\section*{Two sites behind a Sips isotherm}

\textbf{Lecturer:} Take a model of H$_2$O on amorphous HfO$_2$ at one temperature $T$. Each site holds at most one intact molecule, the molecules do not interact, and the gas is ideal. Let $E$ be the energy released on adsorption, and let the sites differ in $E$ alone. With
\begin{equation}
y=\frac{E-E_0}{k_BT},\qquad z=Kp,
\end{equation}
where $K$ is the equilibrium constant of a site with $E=E_0$, a site at $y$ has the constant $Ke^{y}$ and the Langmuir coverage
\begin{equation}
\theta_y(z)=\frac{ze^{y}}{1+ze^{y}}=\frac{z}{z+e^{-y}} .
\end{equation}
The Sips isotherm, by contrast, is
\begin{equation}
\theta_S(z)=\frac{z^{a}}{1+z^{a}},\qquad 0<a<1 .
\end{equation}
I use the assumed exponent $a=0.7$.

\textbf{Student:} Every site has exponent 1. Where would an exponent below 1 come from?

\textbf{Lecturer:} From the spread of energies. Measure the exponent by the odds of occupation:
\begin{equation}
n(z)=\frac{d}{d\ln z}\ln\frac{\theta}{1-\theta} .
\end{equation}
For one kind of site the odds are $ze^{y}$, so $n=1$. For Sips they are $z^{a}$, so $n=a$ at every pressure. One kind of site is therefore too few, and we try two: half the sites at $y=+\Delta$, half at $y=-\Delta$. With $c=\cosh\Delta$,
\begin{equation}
\theta_2(z)=\frac12\left[\frac{z}{z+e^{-\Delta}}+\frac{z}{z+e^{\Delta}}\right]
=\frac{z(z+c)}{z^2+2cz+1} .
\end{equation}
The odds are $z(z+c)/(1+cz)$, and their logarithmic derivative is
\begin{equation}
n_2(z)=1-\frac{c^2-1}{1+c^2+c\,(z+1/z)} .
\end{equation}
Since $z+1/z$ has its minimum 2 at $z=1$, $n_2$ has its minimum there:
\begin{equation}
n_2(1)=1-\frac{c-1}{c+1}=\frac{2}{1+c} .
\end{equation}
Setting this equal to $a$ gives
\begin{equation}
\cosh\Delta=\frac{2}{a}-1 .
\end{equation}
The right side exceeds 1 for $0<a<1$, so a real splitting exists.

\textbf{Student:} Put numbers in.

\textbf{Lecturer:} For our exponent, $\Delta=1.23$. At $T=400$ K the two energies lie 42.4 meV above and below $E_0$. At $z=1$ the two-site coverage is $\frac12$ and its exponent is $a$, exactly as for Sips.

The two-site exponent $n_2$ touches the constant Sips exponent only at $z=1$, and on either side it rises towards the value 1 of a single kind of site. Both are plotted against $z=Kp$, with $a=0.7$ and $\Delta=1.23$ held fixed.

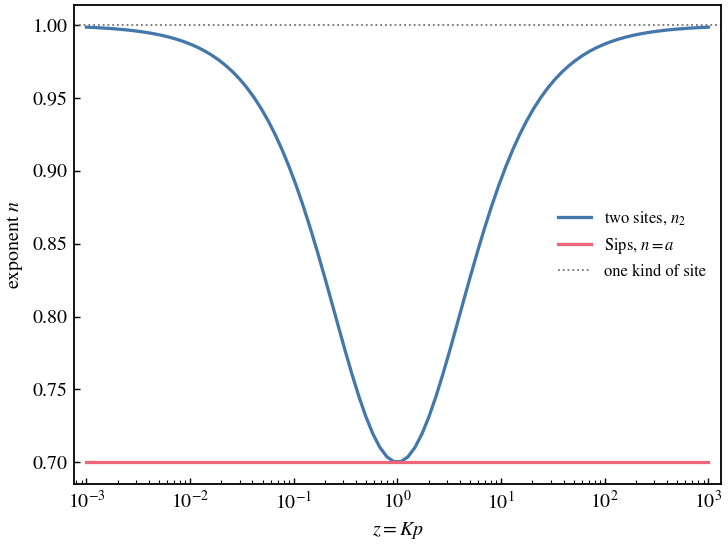

\textbf{Student:} That is one pressure. Could a cleverer choice of a few sites give Sips at all pressures?

\textbf{Lecturer:} No. For any finite set with weights $w_i$ and energies $y_i$,
\begin{equation}
\frac{\theta}{z}=\sum_i\frac{w_i}{z+e^{-y_i}}\le\sum_i w_i e^{y_i},
\end{equation}
which is finite. But $\theta_S/z=z^{a-1}/(1+z^{a})$ grows without bound as $z\to0$. Agreement at all pressures needs infinitely many site energies.

\textbf{Student:} Then how do you find their density without guessing it?

\textbf{Lecturer:} Let the two-site model show the way. Continue its coverage to complex $z$. The denominator vanishes at $z=-e^{-\Delta}$ and $z=-e^{\Delta}$, so the poles give the energies. A term $wz/(z+s)$ has residue $-ws$ at $z=-s$, so dividing the residue by $-s$ returns the weight, here $\frac12$ for each pole.

For Sips, take $z^{a}$ on its principal branch, cut along the negative axis. Off the cut $|\arg z|<\pi$, hence $|\arg z^{a}|<\pi a<\pi$, and $1+z^{a}$ has no zero. In place of poles there is a jump across the cut.

\textbf{Student:} Show me that the jump is a density of sites.

\textbf{Lecturer:} Apply Cauchy's formula to $G(\zeta)=\theta_S(\zeta)/\zeta$ on a contour made of a large circle, the two sides of the cut and a small circle around zero. Near zero $G$ grows as $|\zeta|^{a-1}$, and far away it falls as $|\zeta|^{-1}$, so both circles contribute nothing in the limit. On the cut put $\zeta=-s$. The values of $G$ on its two sides are complex conjugates, which leaves
\begin{equation}
G(z)=-\frac1\pi\int_0^\infty\frac{\operatorname{Im}G(-s+i0)}{z+s}\,ds .
\end{equation}
Now $G(-s+i0)=-\theta_S(-s+i0)/s$. Multiply by $z$ and set $s=e^{-y}$, so that $ds/s$ becomes $dy$ once the limits are put in ascending order:
\begin{equation}
\theta_S(z)=\int_{-\infty}^{\infty} f(y)\,\frac{z}{z+e^{-y}}\,dy,\qquad
f(y)=\frac1\pi\operatorname{Im}\theta_S(-e^{-y}+i0) .
\end{equation}
On the upper side $z^{a}=ue^{i\pi a}$ with $u=e^{-ay}$, and
\begin{equation}
\operatorname{Im}\frac{ue^{i\pi a}}{1+ue^{i\pi a}}=\frac{u\sin\pi a}{1+2u\cos\pi a+u^2} .
\end{equation}
Dividing numerator and denominator by $u$ gives
\begin{equation}
f(y)=\frac{\sin(\pi a)}{2\pi\,[\cosh(ay)+\cos(\pi a)]} .
\end{equation}
It is positive for $0<a<1$. Letting $z\to\infty$ in the integral gives $\int f\,dy=1$. This is a density in $y$; per unit energy it is $f/(k_BT)$.

\textbf{Student:} And what exactly do your two sites share with this continuum?

\textbf{Lecturer:} One average. Both distributions are even in $y$, so $\theta=\frac12$ at $z=1$. There $n=4\,d\theta/d\ln z$, and differentiating the Langmuir coverage gives
\begin{equation}
n(1)=\left\langle\frac{1}{\cosh^2(y/2)}\right\rangle=a
\end{equation}
for both. In the two-site model the average is the single value $1/\cosh^2(\Delta/2)=2/(1+c)$.

\textbf{Student:} Do they share the width as well?

\textbf{Lecturer:} Let us compute it. With $x=\ln z$ and $\ell(t)=1/[4\cosh^2(t/2)]$, a density of variance $\pi^2/3$, differentiating the integral for $\theta_S$ gives
\begin{equation}
a\,\ell(ax)=\int_{-\infty}^{\infty}f(y)\,\ell(x+y)\,dy .
\end{equation}
Because $f$ is even, this is a convolution, and variances add. The left side has variance $\pi^2/(3a^2)$, hence
\begin{equation}
\langle y^2\rangle=\frac{\pi^2}{3}\left(\frac1{a^2}-1\right) .
\end{equation}
The standard deviation in energy is 63.8 meV for the continuum and 42.4 meV for the two sites. The pair matches the exponent at $z=1$ with a smaller spread.

\textbf{Student:} Then the coverages must part somewhere.

\textbf{Lecturer:} Everywhere except at $z=1$. There the logarithms of both odds are zero, and elsewhere $n_2>a$. So $\theta_2$ lies below $\theta_S$ for $z<1$ and above it for $z>1$. Here are the values, with the integral over $f$ evaluated numerically:

\begin{center}
\begin{tabular}{ccccc}
\hline
$Kp$ & $n_2$ & $\theta_2$ & $\int f\,\theta_y\,dy$ & $\theta_S$ \\
\hline
0.01 & 0.9871 & 0.0180 & 0.0383 & 0.0383 \\
0.1 & 0.8945 & 0.1417 & 0.1663 & 0.1663 \\
1 & 0.7000 & 0.5000 & 0.5000 & 0.5000 \\
10 & 0.8945 & 0.8583 & 0.8337 & 0.8337 \\
\hline
\end{tabular}
\end{center}

\textbf{Student:} So two energies produce the exponent $a$ at one pressure, and the density $f$ holds it there at every pressure.

\textbf{Lecturer:} Yes. As $z\to0$ the pair returns to $n_2=1$, with $\theta_2/z\to c$. The continuum has no such limit: for large $y$ its density falls as $e^{-ay}$, more slowly than $e^{y}$ grows, so $\langle e^{y}\rangle$ diverges. That tail of strongly binding sites keeps the exponent at $a$ down to the lowest pressures.